# A thin film under a heated disc

**Lecturer.** Heat enters a surface through a disc of radius $a$ with uniform flux $q$, so the total power is $Q=\pi a^2q$. Under the disc lies a film of conductivity $k_1$ and thickness $t$, and under the film a half-space of conductivity $k_2$. We want the mean temperature rise of the disc per unit power, $R_{\rm mean}$, to first order in $t$.

**Student.** Before we start, which assumptions are built in?

**Lecturer.** These:

- The state is steady, and both conductivities are constant, isotropic and positive.
- The film and the half-space extend without limit sideways.
- The top surface outside the disc is adiabatic.
- Temperature and normal flux are continuous at the film–substrate interface, so there is no boundary resistance.
- Temperature $T$ is measured from its value far away in the substrate.
- The depth $z$ points downward, with $z=0$ at the top of the film and $z=t$ at the interface.

We write $\kappa=k_1/k_2$ and $\varepsilon=t/a$.

## Problem 1. The response to one radial wavenumber

*Find the ratio of surface temperature to surface flux for a single radial wavenumber $\lambda$.*

**Student.** The flux has a sharp edge at $r=a$. Why begin with something smooth like $J_0(\lambda r)$?

**Lecturer.** Because the layers don't mix different values of $\lambda$. Define the Hankel transform and its inverse by

$$\hat f(\lambda)=\int_0^\infty f(r)J_0(\lambda r)\,r\,dr,\qquad f(r)=\int_0^\infty \hat f(\lambda)J_0(\lambda r)\,\lambda\,d\lambda .$$

The radial part of the Laplacian turns into $-\lambda^2$. Laplace's equation becomes $\hat T''=\lambda^2\hat T$, with primes for $d/dz$. In the film and the substrate we therefore have

$$\hat T_1=A\cosh\lambda z+B\sinh\lambda z,\qquad \hat T_2=C\,e^{-\lambda(z-t)} .$$

The growing exponential is absent from the substrate because $T$ vanishes far away.

**Student.** That leaves three constants. The surface flux gives $-k_1\lambda B=\hat q$. Continuity at $z=t$ gives the other two:

$$A\cosh\lambda t+B\sinh\lambda t=C,\qquad k_1(A\sinh\lambda t+B\cosh\lambda t)=-k_2C .$$

**Lecturer.** Eliminate $C$ by putting the first of these into the second, then divide by $\cosh\lambda t$. With $\tau=\tanh\lambda t$,

$$A(k_2+k_1\tau)=-B(k_1+k_2\tau).$$

Since $\hat T_1(0)=A$ and $B=-\hat q/(k_1\lambda)$, the surface response is

$$Z(\lambda)=\frac{\hat T_1(0)}{\hat q}=\frac{1}{k_1\lambda}\,\frac{k_1+k_2\tau}{k_2+k_1\tau}.$$

**Student.** Let me try to break it. With no film, $\tau=0$ and $Z=1/(k_2\lambda)$. With an endlessly thick film, $\tau\to1$ and $Z\to1/(k_1\lambda)$. With equal conductivities the thickness drops out.

**Lecturer.** Each is the response of a homogeneous half-space, as it has to be. Notice too that $k_1\lambda Z$ stays between $\kappa$ and $1$, so $Z$ is bounded by a constant times $1/\lambda$. We need that next.

## Problem 2. From one wavenumber to the disc

*Express $R_{\rm mean}$ as a single integral over $\lambda$.*

**Lecturer.** First transform the flux. Because $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$,

$$\hat q(\lambda)=q\int_0^a J_0(\lambda r)\,r\,dr=\frac{q\,a\,J_1(\lambda a)}{\lambda}.$$

The surface temperature follows from the inverse transform:

$$T(r,0)=q\,a\int_0^\infty J_1(\lambda a)\,J_0(\lambda r)\,Z(\lambda)\,d\lambda .$$

**Student.** To average over the disc, you'll want to swap the integral over $r$ with the one over $\lambda$. What allows it?

**Lecturer.** Absolute convergence. At large $\lambda$ the two Bessel functions together fall at least as fast as $1/\lambda$ for $r>0$, and $Z$ supplies another $1/\lambda$. At small $\lambda$ the factor $J_1(\lambda a)$ cancels the $1/\lambda$ in $Z$. Near $r=0$ the bound $|J_0|\le1$ still leaves an integrable $\lambda^{-3/2}$, uniformly in $r$. So the swap is allowed, and the average of $J_0$ is

$$\frac{2}{a^2}\int_0^a J_0(\lambda r)\,r\,dr=\frac{2J_1(\lambda a)}{\lambda a}.$$

Dividing the mean temperature by $Q=\pi a^2q$ gives

$$R_{\rm mean}=\frac{2}{\pi a^2}\int_0^\infty \frac{J_1^2(\lambda a)}{\lambda}\,Z(\lambda)\,d\lambda .$$

**Student.** One $J_1$ comes from the source and the other from the averaging?

**Lecturer.** Yes. The heated area and the area of averaging are the same disc, so the product is a square. The weight $J_1^2/\lambda$ is therefore nonnegative, which will let us control the error later.

## Problem 3. The bare substrate

*Evaluate $R_{\rm mean}$ for $t=0$.*

**Lecturer.** Put $Z=1/(k_2\lambda)$ and $u=\lambda a$:

$$R_0=\frac{2}{\pi k_2a}\int_0^\infty\frac{J_1^2(u)}{u^2}\,du .$$

We need several integrals of this type, so use the Weber–Schafheitlin formula for equal arguments. For $0<\mu<3$,

$$S(\mu)=\int_0^\infty \frac{J_1^2(u)}{u^{\mu}}\,du=\frac{\Gamma(\mu)\,\Gamma\!\left(\frac{3-\mu}{2}\right)}{2^{\mu}\,\Gamma\!\left(\frac{1+\mu}{2}\right)^2\Gamma\!\left(\frac{3+\mu}{2}\right)} .$$

**Student.** For $\mu=2$ I need $\Gamma(\tfrac12)=\sqrt\pi$, $\Gamma(\tfrac32)=\sqrt\pi/2$ and $\Gamma(\tfrac52)=3\sqrt\pi/4$. Then

$$S(2)=\frac{\sqrt\pi}{4\cdot\frac{\pi}{4}\cdot\frac{3\sqrt\pi}{4}}=\frac{4}{3\pi},\qquad R_0=\frac{8}{3\pi^2k_2a}.$$

**Lecturer.** That is the leading term. Keep $S(1)=\tfrac12$ from the same formula, because the film will bring one power of $u$ fewer in the denominator.

## Problem 4. Separating the film's contribution

*Subtract the bare-substrate response before making any approximation.*

**Student.** Why not expand $Z$ in powers of $t$ straight away?

**Lecturer.** The expansion of $\tanh\lambda t$ needs small $\lambda t$, while the integral runs to infinite $\lambda$. We separate first and expand afterwards. Subtracting,

$$Z-\frac1{k_2\lambda}=\frac1{k_1\lambda}\left[\frac{k_1+k_2\tau}{k_2+k_1\tau}-\frac{k_1}{k_2}\right]
=\frac1{k_1\lambda}\,\frac{(k_2^2-k_1^2)\,\tau}{k_2(k_2+k_1\tau)} .$$

Divide numerator and denominator by $k_2^2$:

$$Z-\frac1{k_2\lambda}=\frac{1-\kappa^2}{k_1}\,\frac{\tau}{\lambda(1+\kappa\tau)} .$$

**Student.** So $1-\kappa^2$ is there before any expansion in $t$?

**Lecturer.** It is. With $u=\lambda a$ and $\lambda t=\varepsilon u$, the integral of Problem 2 becomes

$$R_{\rm mean}=\frac{8}{3\pi^2k_2a}+\frac{t}{\pi a^2k_1}\,(1-\kappa^2)\,F ,$$

$$F=\int_0^\infty\frac{2J_1^2(u)}{u}\,h(\varepsilon u)\,du,\qquad h(x)=\frac{\tanh x}{x\,(1+\kappa\tanh x)} .$$

This holds for any thickness under the premises we listed. What remains is to find $F$ for a thin film.

## Problem 5. The thin-film limit and its error

*Show that $F\to1$ as $t\to0$ at fixed $a$, $k_1$ and $k_2$, and bound the difference.*

**Lecturer.** The weight $2J_1^2(u)/u$ is nonnegative and integrates to $2S(1)=1$. So $F$ is a weighted average of $h$. For $x>0$ we have $0<\tanh x<x$, hence $0<h<1$ and

$$0<F<1 .$$

At fixed $u$, $h(\varepsilon u)\to1$ as $\varepsilon\to0$. Since $h$ never exceeds 1 and the weight is integrable, the dominated convergence theorem gives $F\to1$. Therefore

$$\boxed{R_{\rm mean}=\frac{8}{3\pi^2k_2a}+\frac{t}{\pi a^2k_1}\left[1-\left(\frac{k_1}{k_2}\right)^2\right]+o(t)}$$

**Student.** I'd have expected the remainder to be written $O(t^2)$. Are you being cautious?

**Lecturer.** No, for $k_1\ne k_2$ a remainder $O(t^2)$ would be false. For small $x$, $h=1-\kappa x+O(x^2)$. A term-by-term expansion would give the next coefficient as an integral of $2\kappa J_1^2(u)$. At large $u$,

$$J_1^2(u)\simeq\frac{1-\sin2u}{\pi u},$$

so that integral diverges logarithmically. Since $1-h$ is positive, Fatou's lemma turns the divergence into a statement about $F$: the ratio $(1-F)/\varepsilon$ grows without bound as $\varepsilon\to0$. For $k_1\ne k_2$ the remainder is therefore smaller than order $t$ but larger than order $t^2$.

**Student.** Then "smaller than order $t$" doesn't tell me whether my film is thin enough. Is $t\ll a$ the criterion?

**Lecturer.** Let us derive one. Start from $1/h=x\coth x+\kappa x$. Because $e^{2x}-1\ge2x$,

$$x\coth x=x+\frac{2x}{e^{2x}-1}\le1+x .$$

With $y=(1+\kappa)x$ this gives $1/h\le1+y$. And $1+y\ge2\sqrt y$, so

$$1-h\le\frac{y}{1+y}\le\frac{\sqrt y}{2}.$$

Averaging with the weight $2J_1^2/u$ yields

$$1-F\le S(\tfrac12)\sqrt{(1+\kappa)\frac ta},$$

where $S(\tfrac12)$ = 0.823.

**Student.** So the conductivity ratio enters the criterion as well.

**Lecturer.** Yes. The bound is small when $(1+k_1/k_2)\,t/a\ll1$. For a film much more conductive than its substrate, this asks for more than $t\ll a$.

## Problem 6. Where the squared ratio comes from

*Recover the first-order term from a heat balance on the film.*

**Student.** I'd have added the slab resistance $t/(\pi a^2k_1)$ and stopped. What is the physical origin of the subtraction?

**Lecturer.** The slab resistance accounts for heat crossing the film. The film also carries heat sideways. Take one wavenumber and keep first order in $t$.

*Crossing the film.* The vertical flux in the film is $\hat q$ to zeroth order. The temperature drop from top to interface is then $\hat q\,t/k_1$.

*Flow along the film.* Integrate $k_1\hat T''=k_1\lambda^2\hat T$ across the film. The flux passed to the substrate is the surface flux less $k_1\lambda^2t\,\hat T$. To zeroth order $\hat T=\hat q/(k_2\lambda)$, so the substrate receives

$$\hat q\,(1-\kappa\lambda t).$$

**Student.** The substrate turns flux into temperature through $1/(k_2\lambda)$. The interface temperature is therefore

$$\frac{\hat q}{k_2\lambda}-\frac{k_1t}{k_2^2}\,\hat q .$$

**Lecturer.** Now add the drop across the film:

$$\hat T_1(0)=\frac{\hat q}{k_2\lambda}+\hat q\,t\left(\frac1{k_1}-\frac{k_1}{k_2^2}\right)=\frac{\hat q}{k_2\lambda}+\frac{\hat q\,t}{k_1}(1-\kappa^2).$$

**Student.** One factor of $1/k_2$ sets the temperature that drives the sideways flow. The other converts the missing flux into a lower temperature. That's why the ratio is squared.

**Lecturer.** Right, and the sign follows. For $k_1<k_2$ the crossing term is larger and the film raises $R_{\rm mean}$. For $k_1>k_2$ the sideways term is larger and the film lowers it. At $k_1=k_2$ they cancel: the added layer is more of the same half-space, whose top surface still carries the disc.

## Problem 7. A nitride-type film on a III–V substrate

*Estimate the mean temperature rise for a model patterned on silicon nitride on GaAs. Test the first-order formula against the full integral.*

**Lecturer.** The model film has an assumed conductivity of 2 W/(m K), and the model substrate an assumed 50 W/(m K). The results belong to this model and are not measured properties of the two materials. The disc radius is 5000 nm, the film thickness 100 nm and the power 0.01 W.

**Student.** Then $\kappa$ = 0.0400 and $t/a$ = 0.0200. The pieces are:

| Quantity | Value in K/W |
|---|---|
| Bare substrate, $8/(3\pi^2k_2a)$ | 1081 |
| Slab term, $t/(\pi a^2k_1)$ | 636.6 |
| Slab term times $1-\kappa^2$ | 635.6 |
| First-order $R_{\rm mean}$ | 1716 |
| $R_{\rm mean}$ with the integral $F$ | 1708 |

The first-order temperature rise is 17.2 K.

**Student.** The film occupies a small fraction of the radius, yet its term is more than half of the bare-substrate term. Can I still call it a correction?

**Lecturer.** The expansion needs small $(1+\kappa)t/a$. It doesn't need a small ratio of the film term to $R_0$. That second ratio is

$$\frac{R_{\rm film}}{R_0}=\frac{3\pi}{8}\,\frac{t}{a}\,\frac{1-\kappa^2}{\kappa},$$

and a small $\kappa$ in the denominator makes it large. Here it equals 0.588. Numerical integration gives $F$ = 0.9868, so the first-order film term is too large by 1.34 per cent. The total is off by less than one per cent.

**Student.** And my shortcut of adding the slab resistance alone?

**Lecturer.** It ignores the factor $1-\kappa^2$, which takes away 0.160 per cent of the slab term. In this model that is smaller than the error of the first-order formula itself, so keeping the factor doesn't improve the estimate: both errors have the same sign, and the factor removes the smaller part.

**Student.** Wait. If it removes part of an error of the same sign, the estimate does improve.

**Lecturer.** You're right, and I withdraw the conclusion. Since $F<1$, the first-order film term lies above the full one, and the bare slab term lies higher still. Including $1-\kappa^2$ brings the estimate closer, by 1.02 K/W.

**Student.** At what thickness would the film contribute as much as the substrate?

**Lecturer.** Set the ratio above to 1:

$$t_*=\frac{8a}{3\pi}\,\frac{\kappa}{1-\kappa^2}.$$

For the model this is 170 nm. Because $F<1$, the full film term at $t_*$ is still below $R_0$, so true equality needs a somewhat thicker film.

**Student.** Last objection. Suppose I swap the film for a conductive one and keep $t$ and $a$. Is the formula equally accurate?

**Lecturer.** Take an assumed film conductivity of 200 W/(m K), so that $\kappa$ = 4. The first-order film term is now −95.5 K/W: the film lowers the resistance. The full integral gives −79.9 K/W, with $F$ = 0.837.

**Student.** So $F$ is further from 1, although $t/a$ hasn't changed.

**Lecturer.** The controlling parameter has changed. Between the two films $(1+\kappa)t/a$ rises from 0.0208 to 0.100. The bound of Problem 5 allows $1-F$ up to 0.260 for the conductive film, and the computed value is 0.163. The first-order formula gets the sign of the change right and overstates its size.

Swapping the film for a more conductive one, with $t$ and $a$ kept, is shown here as a continuous change of $k_1$: the plot gives $R_{\rm mean}$ from the first-order formula and from the full integral, for $t$ = 100 nm, $a$ = 5000 nm and $k_2$ = 50 W/(m K). Both curves cross the bare-substrate value at $k_1=k_2$, where the film changes from raising the resistance to lowering it. They nearly coincide for poorly conducting films, while for highly conducting ones the first-order curve falls well below the full result.

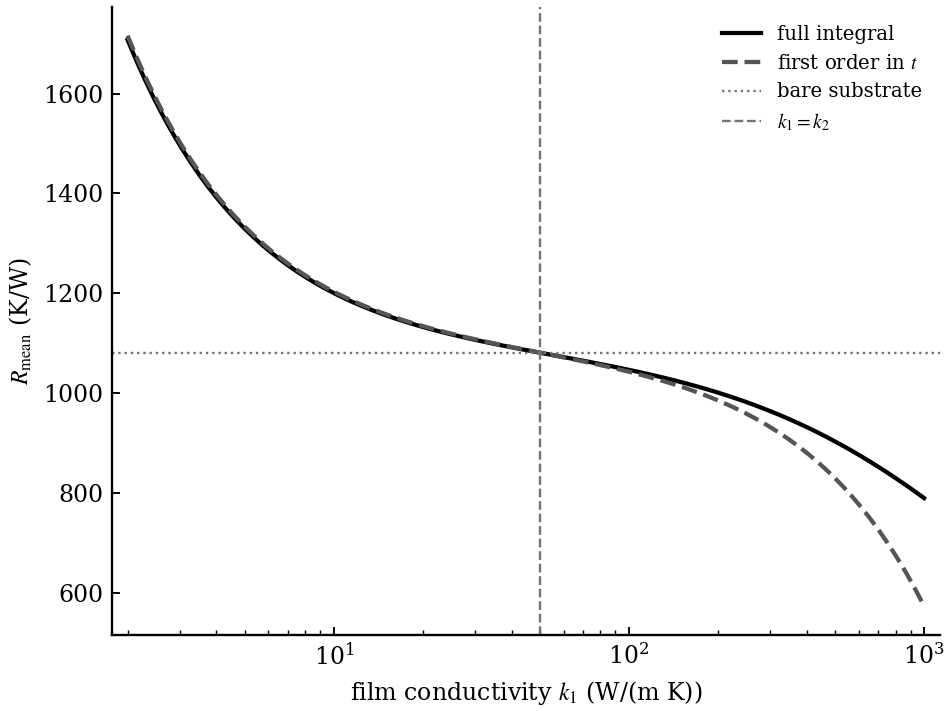

